\section*{Growth-rate loss by thermal diffusion in a hot gas film}

\textbf{Premises.} A trace of GaCl (mole fraction $x\ll1$) crosses a steady, planar H$_2$ film of thickness $\delta$ without convection or gas reactions. Temperature rises linearly from $T_c$ at $z=0$ to $T_s$ at the GaN seed. With $\theta=T/T_c$, molar density times diffusivity is $cD=(cD)_c\theta^s$. The constant thermal diffusion factor $a>0$ drives GaCl towards the cold side. The seed absorbs perfectly, $x(\delta)=0$; $x(0)=x_c$ is fixed; growth rate is proportional to the flux $J$ towards the seed.

\textbf{Result.} Let $q=T_s/T_c>1$, $\ell=\ln q$, $b=1-s$ and
\begin{equation}
\Phi_p=\int_1^q\theta^{p-1}d\theta=\frac{q^p-1}{p},\qquad \Phi_0=\ell .
\end{equation}
Then
\begin{equation}
\mathcal R=\frac{J}{J(a=0)}=\frac{\Phi_b}{\Phi_{a+b}},\qquad
J=\frac{(cD)_c x_c}{\delta}\,\frac{q-1}{\Phi_{a+b}} .
\end{equation}
The flux scale is $(cD)_cx_c/\delta$; it cancels in $\mathcal R$, which depends on $q,s,a$ alone.

\textbf{Regimes.} Define $\mu_p=d\ln\Phi_p/dp=\ell/(1-q^{-p})-1/p$, with $\mu_0=\ell/2$. The other parameters are held fixed in each limit.
\begin{align}
a\to0:&\quad \mathcal R=1-a\mu_b+O(a^2)\\
a\to\infty:&\quad \mathcal R=(a+b)\Phi_b\,q^{-(a+b)}\,[1+q^{-(a+b)}+\dots]\\
q\to1:&\quad \ln\mathcal R=-\tfrac12a\ell-\tfrac1{24}a(a+2b)\ell^2+O(\ell^4)\\
s\to0:&\quad \ln\mathcal R=\ln\mathcal R|_{s=0}+s(\mu_{1+a}-\mu_1)+O(s^2)\\
s\to\infty:&\quad \mathcal R=1-\frac{a}{s-1}+O(q^{-(s-1-a)})
\end{align}
For $q\to\infty$:
\begin{align}
s<1:&\quad \mathcal R=\frac{a+b}{b}\,q^{-a}[1-q^{-b}+\dots]\\
1<s<1+a:&\quad \mathcal R=\frac{1+a-s}{s-1}\,q^{-(1+a-s)}\notag\\
&\qquad\times[1-q^{-(s-1)}+q^{-(1+a-s)}+\dots]\\
s>1+a:&\quad \mathcal R=\frac{s-1-a}{s-1}[1+q^{-(s-1-a)}+\dots]
\end{align}
At the borders, $\mathcal R=a\ell/(q^a-1)$ for $s=1$ and $(1-q^{-a})/(a\ell)$ for $s=1+a$.

\textbf{Crossovers.} The first-order loss reaches one at $a_*=1/\mu_b$. For $s<1$, the large-$q$ leading term meets $\mathcal R=1$ at $q_*=[(a+b)/b]^{1/a}$. In $s$, the large-$q$ exponent changes at $1$ and $1+a$, each change smoothed over a distance $1/\ell$, where the correction exponential is $e^{-1}$.

\textbf{Numbers.} The seed is at 1040 $^\circ$C (1313.2 K). The model assumes $T_c=$ 800 K, $s=$ 0.7 and $a=$ 0.8, so $q=$ 1.64.

\begin{tabular}{ll}
Expression & $\mathcal R$\\
Full result & 0.811\\
First order in $a$ & 0.797\\
Second order in $\ell$ & 0.811\\
Leading term, large $a$ & 0.341\\
Leading term, large $q$ & 2.47
\end{tabular}

The model growth-rate loss is 18.9\%. Here $a_*=$ 3.94 and $q_*=$ 5.07: the model lies below both crossovers. Since $1/\ell=$ 2.02 exceeds $a$, the two changes in $s$ overlap.

The first-order line falls to zero at $a_*$, where the full result is still 0.316. The plot shows $\mathcal R$ against $a$ for the full result and its two limits in $a$, with $q=$ 1.64 and $s=$ 0.7 held fixed. The large-$a$ leading term lies far too low at small $a$ and approaches the full result from below as $a$ grows.

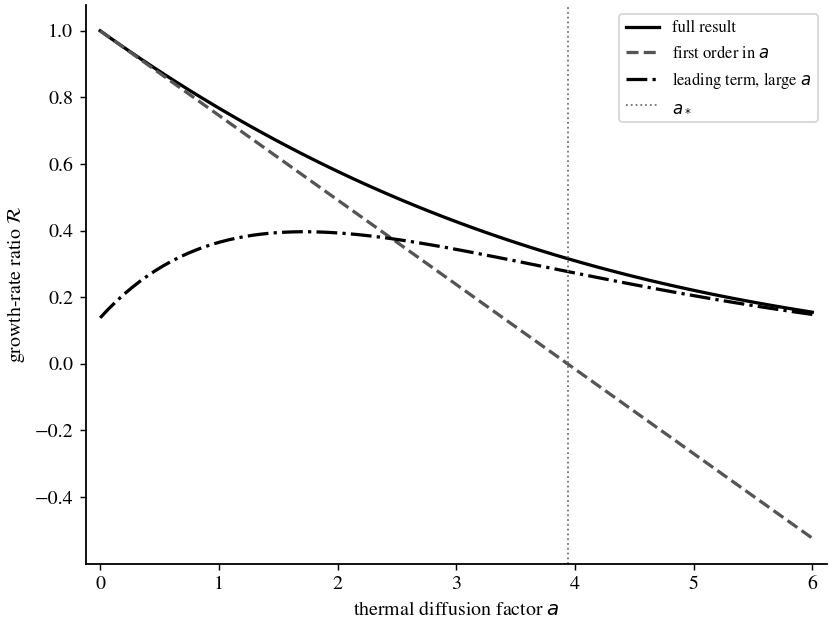

\textbf{Proof.} The flux law is
\begin{equation}
J=-\frac{(cD)_c(q-1)}{\delta}\,\theta^s\left(\frac{dx}{d\theta}+\frac{a x}{\theta}\right).
\end{equation}
Multiplication by $\theta^{a-s}$ makes the right side proportional to $d(x\theta^a)/d\theta$. Integration from $1$ to $q$ with the boundary values gives
\begin{equation}
x_c=\frac{J\delta}{(cD)_c(q-1)}\int_1^q\theta^{a-s}d\theta ,
\end{equation}
hence $J$; division by its value at $a=0$ gives $\mathcal R$.

Differentiating $\ln\mathcal R=\ln\Phi_b-\ln\Phi_{a+b}$ gives the small-$a$ and small-$s$ laws. For $q\to1$, write
\begin{equation}
\Phi_p=\ell e^{p\ell/2}\frac{\sinh(p\ell/2)}{p\ell/2},\qquad
\ln\frac{\sinh y}{y}=\frac{y^2}{6}+O(y^4),
\end{equation}
and subtract. The remaining limits follow by factoring the larger of $q^p$ and $1$ out of each $\Phi_p$ and expanding the denominator geometrically.